\section*{Evaporation loss during a linear temperature ramp}

\subsection*{Premises and notation}

A planar film of thickness $d(t)$ becomes thinner through evaporation alone. Its surface recedes at the rate
\begin{equation}
v(T)=v_0\,e^{-E/RT},\qquad v_0>0,\quad E>0, \label{eq:rate}
\end{equation}
where $R$ is the gas constant, $E$ a molar energy and $T$ the absolute temperature. Both $v_0$ and $E$ are constants, and $v$ depends on the temperature at the same instant. The film is uniform in temperature and is not used up during the process. Heating starts at $T_0>0$ and ends at $T_m>T_0$, with constant rate $b=dT/dt>0$. The thickness lost, $h=d(\text{start})-d(\text{end})$, is counted positive. Three abbreviations are used throughout:
\begin{equation}
\varepsilon=\frac{RT_m}{E},\qquad \Theta=\frac{RT_m^2}{E}=\varepsilon T_m,\qquad h_0=\frac{v(T_m)\,\Theta}{b}. \label{eq:abbr}
\end{equation}
Here $\varepsilon$ is a pure number, $\Theta$ a temperature interval and $h_0$ a length.

\subsection*{Problem 1. From time to temperature}

Express $h$ as an integral over temperature, and show how it depends on the heating rate when $T_0$ and $T_m$ are fixed.

\paragraph{Solution.}
The premise on the thickness reads $dd/dt=-v(T(t))$. Integration over the heating time gives $h=\int v(T(t))\,dt$. Since $T=T_0+bt$, each time element is $dt=dT/b$, and therefore
\begin{equation}
h=\frac1b\int_{T_0}^{T_m}v(T)\,dT=\frac{v_0}{b}\int_{T_0}^{T_m}e^{-E/RT}\,dT. \label{eq:ramp}
\end{equation}
The integral does not contain $b$. At fixed end points the loss is thus inversely proportional to the heating rate: doubling $b$ halves $h$.

\subsection*{Problem 2. The leading term as an upper bound}

Compare $v(T)$ with an exponential in $T_m-T$, and deduce that $h<h_0$.

\paragraph{Solution.}
For $0<T\le T_m$ the algebraic identity
\begin{equation}
\frac1T-\frac1{T_m}=\frac{T_m-T}{T_m^2}+\frac{(T_m-T)^2}{T_m^2\,T} \label{eq:convex}
\end{equation}
holds. Its last term is not negative. Multiplication by $E/R$ turns the first term on the right into $(T_m-T)/\Theta$, so that
\begin{equation}
v(T)\le v(T_m)\,e^{-(T_m-T)/\Theta}. \label{eq:expbound}
\end{equation}
Insert this into \eqref{eq:ramp} and integrate:
\begin{equation}
h\le\frac{v(T_m)\,\Theta}{b}\left[1-e^{-(T_m-T_0)/\Theta}\right]<h_0 .
\end{equation}
The interval $\Theta$ is the temperature drop over which the bounding exponential falls by the factor $e$. The quotient $\Theta/b$ is the time the ramp takes to cross that interval, and $h_0$ is the thickness lost in this time at the peak rate.

The same bound limits what is lost early. Integrating \eqref{eq:expbound} from $T_0$ up to $T_m-\Delta$, with $0<\Delta<T_m-T_0$, gives
\begin{equation}
h_{\text{early}}<h_0\,e^{-\Delta/\Theta}. \label{eq:early}
\end{equation}

\subsection*{Problem 3. The correction to the leading term}

Let the ramp start at absolute zero, where the integrand takes its limiting value zero. Find the factor by which the loss differs from $h_0$, and enclose it between two polynomials in $\varepsilon$.

\paragraph{Solution.}
Define
\begin{equation}
J(T_m)=\int_0^{T_m}e^{-E/RT}\,dT
\end{equation}
and substitute
\begin{equation}
u=\frac ER\left(\frac1T-\frac1{T_m}\right),\qquad T=\frac{T_m}{1+\varepsilon u},\qquad dT=-\frac{\Theta\,du}{(1+\varepsilon u)^2}.
\end{equation}
The limit $T\to0$ corresponds to $u\to\infty$, and $T=T_m$ to $u=0$. The minus sign is absorbed by exchanging the limits:
\begin{equation}
J(T_m)=\Theta\,e^{-E/RT_m}F(\varepsilon),\qquad F(\varepsilon)=\int_0^\infty\frac{e^{-u}}{(1+\varepsilon u)^2}\,du. \label{eq:F}
\end{equation}
The loss from absolute zero is $v_0J(T_m)/b=h_0F(\varepsilon)$, so $F$ is the required factor. Because the denominator exceeds 1 for $u>0$, we have $0<F<1$.

For $y\ge0$, direct multiplication confirms
\begin{equation}
\frac1{(1+y)^2}=1-2y+y^2\,\frac{3+2y}{(1+y)^2}. \label{eq:yid}
\end{equation}
The last fraction is positive. It is at most 3, because $3(1+y)^2-(3+2y)=4y+3y^2\ge0$. Hence
\begin{equation}
1-2y\le\frac1{(1+y)^2}\le1-2y+3y^2 .
\end{equation}
Set $y=\varepsilon u$, multiply by $e^{-u}$ and integrate. With $\int_0^\infty u\,e^{-u}du=1$ and $\int_0^\infty u^2e^{-u}du=2$ the result is
\begin{equation}
1-2\varepsilon<F(\varepsilon)<1-2\varepsilon+6\varepsilon^2. \label{eq:Fbounds}
\end{equation}
The inequalities are strict because equality of the integrands occurs at $u=0$ alone. Thus $F=1-2\varepsilon+O(\varepsilon^2)$ as $\varepsilon\to0$, and the remainder lies between zero and $6\varepsilon^2$.

The plot below shows the factor $F(\varepsilon)$ for a ramp from absolute zero, together with its two polynomial bounds; it depends on no parameter other than $\varepsilon$. The three curves leave the value 1 with the same slope and separate as $\varepsilon$ grows, with $F$ always between the bounds.

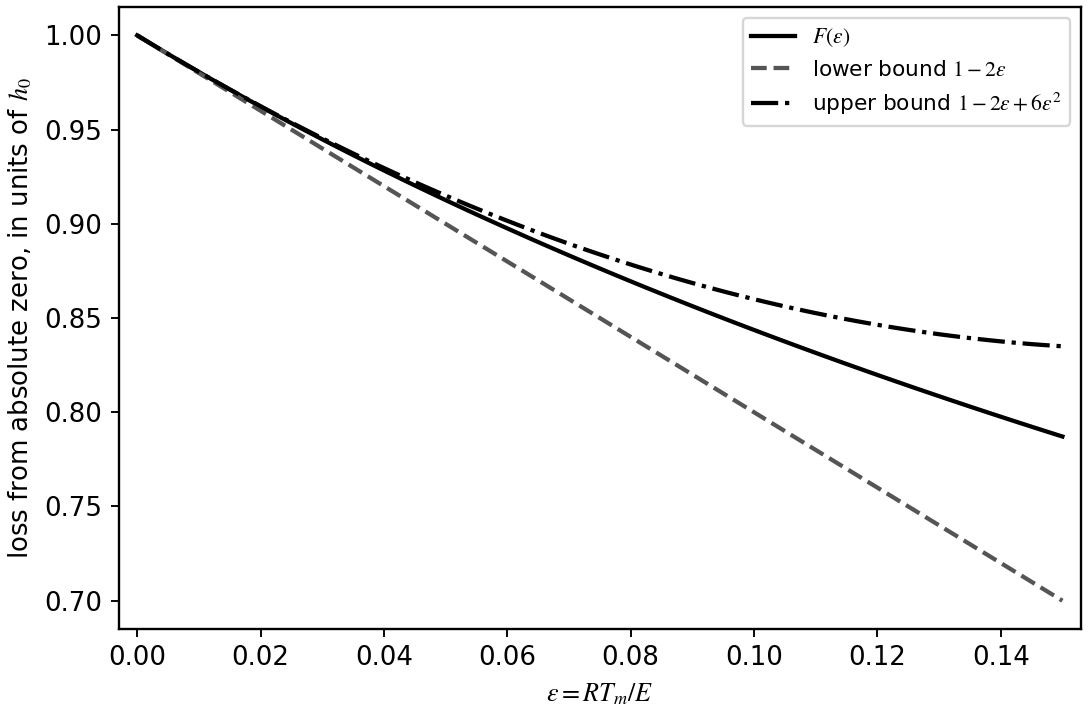

\subsection*{Problem 4. How cold the start must be}

Restore the start temperature $T_0$. State a condition under which it leaves the first-order result intact, and give the final formula.

\paragraph{Solution.}
The integral in \eqref{eq:ramp} is $J(T_m)-J(T_0)$. Equation \eqref{eq:F} applies to either end point when its own temperature is inserted. With $\varepsilon_0=RT_0/E$, division by $\Theta e^{-E/RT_m}$ gives
\begin{equation}
\frac h{h_0}=F(\varepsilon)-\delta\,F(\varepsilon_0),\qquad
\delta=\left(\frac{T_0}{T_m}\right)^2\exp\left[-\frac ER\left(\frac1{T_0}-\frac1{T_m}\right)\right]. \label{eq:start}
\end{equation}
Since $0<F(\varepsilon_0)<1$, the start removes less than $\delta$ from the factor. Together with \eqref{eq:Fbounds},
\begin{equation}
1-2\varepsilon-\delta<\frac h{h_0}<1-2\varepsilon+6\varepsilon^2. \label{eq:bounds}
\end{equation}
The start is cold enough when $\delta\le\varepsilon^2$, for its contribution then belongs to the second-order remainder. At a fixed ratio $T_0/T_m<1$ the exponent in $\delta$ is a negative constant divided by $\varepsilon$. Hence $\delta$ vanishes faster than any power of $\varepsilon$, and the condition is met for all sufficiently small $\varepsilon$. Under it,
\begin{equation}
\boxed{\,h=\frac{v(T_m)\,RT_m^2}{bE}\left[1-\frac{2RT_m}E+O\!\left(\left(\frac{RT_m}E\right)^{2}\right)\right]\,} \label{eq:main}
\end{equation}

\subsection*{Problem 5. A hold and a cooling ramp}

After heating, the film is held at $T_m$ for a time $\tau$ and then cooled to $T_0$ at the constant rate $b_c=-dT/dt>0$. Find the total loss to first order in the bracket.

\paragraph{Solution.}
During the hold the rate is constant, and the loss is $v(T_m)\tau$. During cooling $dt=-dT/b_c$, while the temperature runs from $T_m$ down to $T_0$. The two sign changes cancel, and the integral of \eqref{eq:ramp} returns with $b_c$ in place of $b$. The sum of the three parts is
\begin{equation}
h_{\text{tot}}=v(T_m)\left\{\tau+\Theta\left(\frac1b+\frac1{b_c}\right)\left[1-2\varepsilon+O(\varepsilon^2)\right]\right\}. \label{eq:cycle}
\end{equation}
The heating ramp therefore counts as an additional hold at $T_m$ of duration
\begin{equation}
t_{\text{eq}}=\frac{\Theta}{b}\,(1-2\varepsilon) \label{eq:teq}
\end{equation}
to this order.

\subsection*{Problem 6. A safe peak temperature for a permitted loss}

The heating ramp may remove at most the thickness $h_*$. Find a peak temperature that guarantees this, and show that the equation for it has one solution.

\paragraph{Solution.}
The upper bound in \eqref{eq:bounds}, written as a function of the peak temperature $T$, is
\begin{equation}
h_+(T)=\frac{v_0}{b}\,\frac{RT^2}{E}\,e^{-E/RT}\left[1-\frac{2RT}{E}+6\left(\frac{RT}{E}\right)^2\right]. \label{eq:hplus}
\end{equation}
Differentiate the product. The exponential contributes the factor $E/RT^2$, and the powers of $T$ are differentiated term by term. The terms of first and second order in $RT/E$ cancel, which leaves
\begin{equation}
\frac{dh_+}{dT}=\frac{v(T)}{b}\left[1+24\left(\frac{RT}{E}\right)^3\right]>0. \label{eq:slope}
\end{equation}
Thus $h_+$ increases steadily. It tends to zero for $T\to0$ and grows without limit for $T\to\infty$, so $h_+(T_*)=h_*$ has exactly one solution $T_*$. If $T_*>T_0$, every ramp from $T_0$ to a peak not above $T_*$ loses less than $h_*$.

\subsection*{Problem 7. A metal film heated at 1 K/s}

A model metal film, 200 nm thick, is heated at 1 K/s from 300 K to 1100 K. Its evaporation follows \eqref{eq:rate} with the assumed parameters $E=$ 280 kJ/mol and $v_0=$ 30000 m/s.

(a) Calculate the thickness lost and check the conditions of the formula.

(b) Compare the result with a numerical integration over time, and determine how much is lost before the last interval $3\Theta$ of the ramp.

(c) The film is then cooled at 4 K/s to the start temperature without a hold. Calculate the total loss.

(d) Find a peak temperature that keeps the loss of the heating ramp below 5 nm.

\paragraph{Solution.}
(a) The definitions \eqref{eq:rate}, \eqref{eq:abbr} and \eqref{eq:start} give the following values.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
$\varepsilon$ & 0.0327 \\
$\Theta$ & 35.9 K \\
$v(T_m)$ & 1.52 nm/s \\
$h_0$ & 54.5 nm \\
$1-2\varepsilon$ & 0.935 \\
$\delta$ & 2.61 × 10⁻³⁷ \\
\hline
\end{tabular}
\end{center}

The condition $\delta\le\varepsilon^2$ is fulfilled, so the start is cold enough. The boxed formula \eqref{eq:main}, cut off after the first-order term, yields
\begin{center}
$h\approx$ 51.0 nm.
\end{center}
By \eqref{eq:bounds} the loss of the model is below 51.3 nm. This is less than the film thickness, so the film is not used up. According to \eqref{eq:teq} the ramp removes as much as a hold of 33.6 s at the peak temperature.

(b) Numerical integration of $v(T_0+bt)$ over the heating time gives 51.3 nm. This value lies between the first-order result and the upper bound, as \eqref{eq:bounds} demands for so small a $\delta$.

For the early part, set $\Delta=3\Theta$ in \eqref{eq:early} and divide by the lower bound of the total loss:
\begin{equation}
\frac{h_{\text{early}}}{h}<\frac{e^{-3}}{1-2\varepsilon-\delta}.
\end{equation}
The right side is 5.33 percent, and numerical integration gives 2.94 percent. The rest is lost in the last 108 K of the ramp.

(c) With $\tau=0$, equation \eqref{eq:cycle} multiplies the heating loss by $1+b/b_c$. The total is 63.7 nm, of which cooling accounts for 12.7 nm. The total also stays below the film thickness.

(d) The equation $h_+(T_*)=h_*$ with $h_*=$ 5 nm has the solution
\begin{center}
$T_*=$ 1026.4 K.
\end{center}
As a check, numerical integration of the ramp up to $T_*$ gives a loss of 4.997 nm, which is below the permitted value. It is therefore sufficient to lower the peak by 73.6 K from the temperature in part (a). All these values belong to the model film with its assumed $E$ and $v_0$.